THERMAL EMITTANCE FROM BEAM WIDTHS: AN INVERSE PROBLEM

Problem

H⁺ ions leave a round plasma aperture, cross a short accelerating gap and drift. The rms width σ of the beam in one transverse plane is read at four stations. All values below are made for this exercise and rounded as data are.

Station | distance from gap | σ / mm
0 | 0 | 0.502
1 | d | 0.488
2 | 2d | 0.783
3 | 3d | 1.164

Standard error of each width: u = 0.004 mm, independent between stations.
Spacing: d = 100 mm, standard error 0.5 mm. This is a scale error shared by all stations.
Accelerating voltage: V = 10000 V, standard error 50 V.

Wanted: aperture radius a, transverse ion temperature Ti, focal length f of the gap, normalised rms emittance εn, each with its standard error. Stations 0 to 2 serve for the inference. Station 3 is kept for a test.

Conventions and premises

- x is measured from the beam axis; ⟨ ⟩ is the average over ions; ⟨x⟩ = ⟨x′⟩ = 0.
- x′ = px/P, with axial momentum P = √(2MqV), equal for all ions. Motion is paraxial and nonrelativistic. M is the proton mass and q the elementary charge.
- Rms emittance: ε = √(⟨x²⟩⟨x′²⟩ − ⟨xx′⟩²), without a factor π or 4.
- Normalised: εn = (P/Mc) ε.
- The aperture is uniformly filled. Transverse velocities are Maxwellian at Ti and independent of position.
- The gap is thin: it leaves x unchanged and adds −x/f to x′. Positive f focuses.
- The drift is free of forces, space charge included. There is no magnetic field.

1. Moments at the aperture

Uniform disc, density 1/(πa²), x = r cos φ:

⟨x²⟩ = (1/πa²) ∫₀^a r³ dr ∫₀^2π cos²φ dφ = (1/πa²)(a⁴/4)(π) = a²/4.

Maxwellian: ⟨px²⟩ = M k Ti. Independence: ⟨x px⟩ = 0. Hence

εn = (1/Mc) √(⟨x²⟩⟨px²⟩) = (a/2) √(k Ti/(Mc²)).   (1)

Gap and drift act on (x, x′) as matrices of determinant 1:

gap: rows (1, 0), (−1/f, 1);   drift: rows (1, z), (0, 1).

The determinant of the second-moment matrix is therefore conserved. Equation (1) holds at every station, whatever f is.

2. Width along the drift

Write θ² = M k Ti/P² = k Ti/(2qV) for the thermal part of ⟨x′²⟩. At distance z an ion sits at x(1 − z/f) + z x′th, where x′th is its thermal angle. So

σ²(z) = (a²/4)(1 − z/f)² + θ² z².   (2)

This is a quadratic in z with three unknowns a, f, θ. Three widths fix it.

3. Emittance as the area of a triangle

Let x0, x1, x2 be the positions of one ion at stations 0, 1, 2. A straight path gives

2 x1 = x0 + x2.

Treat x0 and x2 as vectors whose scalar product is ⟨x0 x2⟩. Then σ0, σ2 and 2σ1 are the sides of a triangle. Its area is

½ √(σ0² σ2² − ⟨x0 x2⟩²).

Insert x2 = x0 + 2d x′. The root becomes 2d ε, and

area = d ε.   (3)

With sj = σj² and W = d²ε², Heron's formula reads

16 W = 8 s0 s1 + 8 s1 s2 + 2 s0 s2 − s0² − 16 s1² − s2².   (4)

4. Inversion

Radius, from (2) at z = 0:

a = 2σ0.   (5)

Temperature, from ε = σ0 θ:

k Ti = 2qV ε²/σ0² = 2qV W/(d² s0).   (6)

Focal length: (2) gives 4s1 − s2 = s0(3 − 4d/f), so

f = 4 d s0/N,   N = 3 s0 − 4 s1 + s2.   (7)

Normalised emittance:

εn = √(2qV/(Mc²)) √W/d.   (8)

Two consequences:
- The mass cancels in (6). It enters εn but not the inferred k Ti.
- By (1), emittance alone fixes the product a² Ti. The width σ0 separates the two factors.

Uniform filling enters through (5). Equation (6) contains σ0 itself, so the inferred temperature does not depend on that premise.

5. Numbers

W = 0.0381 mm⁴
ε = √W/d = 1.95 mm mrad
a = 1.00 mm
k Ti = 0.303 eV, or Ti = 3510 K
f = 242 mm
εn = 9.02 nm rad

A trap: reading the temperature from the total angular spread behind the gap. Second differences of the widths give

⟨x′²⟩ = (s0 − 2 s1 + s2)/(2d²) = θ² + σ0²/f².

Setting this equal to k Ti/(2qV) would yield 0.389 eV. The excess 2qV σ0²/f² is ordered convergence, not heat. The emittance removes it through the term ⟨xx′⟩².

6. Test with station 3

The third difference of a quadratic vanishes. Define

D = s3 − 3 s2 + 3 s1 − s0.

The model requires D = 0. Since δsj = 2σj δσj, the standard error is

u(D) = 2√(σ3² + 9σ2² + 9σ1² + σ0²) u.

Data: D = −0.0219 mm², u(D) = 0.0244 mm². D lies within one standard error of zero, so the fourth reading is consistent with (2). The test needs neither V nor the value of d.

The width read at station 3, 1.164 mm, lies just below the 1.173 mm that (2) predicts there from stations 0 to 2 alone. The curve shows σ(z) from (2) with the inferred a = 1.00 mm, f = 242 mm and k Ti = 0.303 eV at V = 10000 V; the points are the four readings. The curve passes through the first three by construction, so only the fourth tests the model.

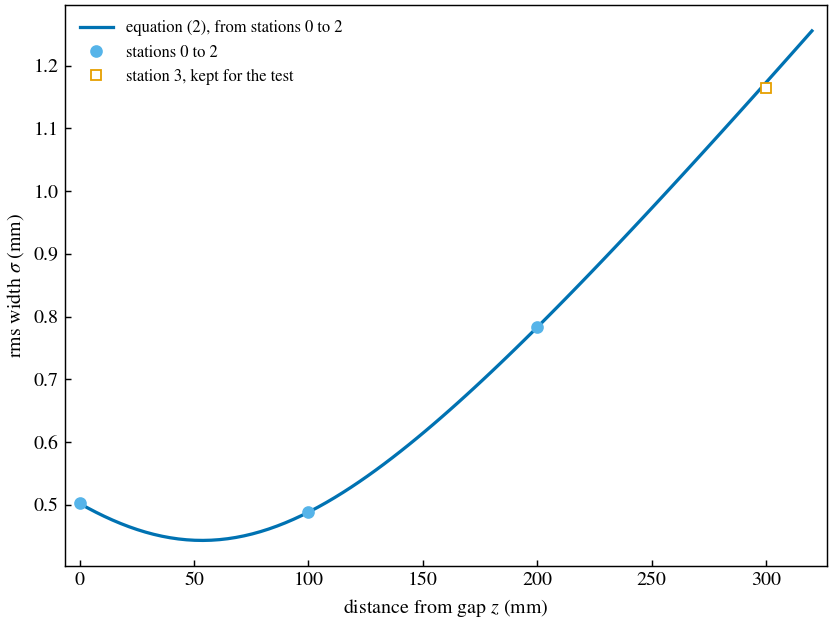

7. How the errors carry through

For a result y, define the sensitivity Sj = ∂ln y/∂ln σj, and likewise SV and Sd. To first order, with independent errors,

(u(y)/y)² = Σj (Sj u/σj)² + (SV u(V)/V)² + (Sd u(d)/d)².   (9)

Derivatives of (4):

∂W/∂s0 = (4s1 + s2 − s0)/8
∂W/∂s1 = (s0 + s2 − 4s1)/2
∂W/∂s2 = (s0 + 4s1 − s2)/8

Because ∂ln sj/∂ln σj = 2, the sensitivities of k Ti are

K0 = s0(4s1 + s2 − s0)/(4W) − 2
K1 = s1(s0 + s2 − 4s1)/W
K2 = s2(s0 + 4s1 − s2)/(4W)

with SV = 1 and Sd = −2. Check: scaling all widths by λ scales W by λ⁴ and W/s0 by λ², so K0 + K1 + K2 = 2.

For f, from (7):

F0 = 2 − 6s0/N,   F1 = 8s1/N,   F2 = −2s2/N,   Sd = 1.

Their sum F0 + F1 + F2 is 0: a common scale error of the widths leaves f unchanged.

For εn, from (8): 1 + K0/2, K1/2, K2/2, with SV = 1/2 and Sd = −1.

Sensitivities at the data:

Result | σ0 | σ1 | σ2 | V | d
a | 1 | 0 | 0 | 0 | 0
k Ti | 0.17 | -0.55 | 2.38 | 1 | −2
f | -1.63 | 4.57 | -2.94 | 0 | 1
εn | 1.08 | -0.27 | 1.19 | 1/2 | −1

Relative contributions to u(k Ti)/(k Ti), in per cent and without sign:

σ0: 0.14
σ1: 0.45
σ2: 1.21
V: 0.50
d: 1.00

The largest comes from σ2. Re-evaluating (6) with σ2 raised by u shifts k Ti by 3.67 meV; the linear term gives 3.68 meV.

Results with standard errors:

a = 1.004 ± 0.008 mm
k Ti = 0.303 ± 0.005 eV
f = 242 ± 10 mm
εn = 9.02 ± 0.11 nm rad

8. Shared errors

a and k Ti both use σ0, so their errors are correlated. Their relative covariance is K0 (u/σ0)². Computing u(εn) from (1) therefore needs three terms:

(u(εn)/εn)² = (u(a)/a)² + ¼ (u(k Ti)/(k Ti))² + K0 (u/σ0)².   (10)

This reproduces the direct result from (9). Here K0 is positive, so dropping the last term would understate the error of εn.

9. Placing the stations

K1 vanishes when 4s1 = s0 + s2, that is, when ⟨x0 x2⟩ = 0 and the triangle has a right angle between σ0 and σ2. From the model,

⟨x0 x2⟩ = (a²/4)(1 − 2d/f).

The condition is d = f/2, here 121 mm. With station 1 at that distance and station 2 at the focal distance, an error in σ1 does not affect k Ti or εn to first order.

10. Values behind the data

The readings were made from (2) with a = 1 mm, k Ti = 0.3 eV and f = 250 mm, then shifted by less than u each. Equation (1) gives εn = 8.94 nm rad for these values. All four inferred quantities lie within one standard error of them.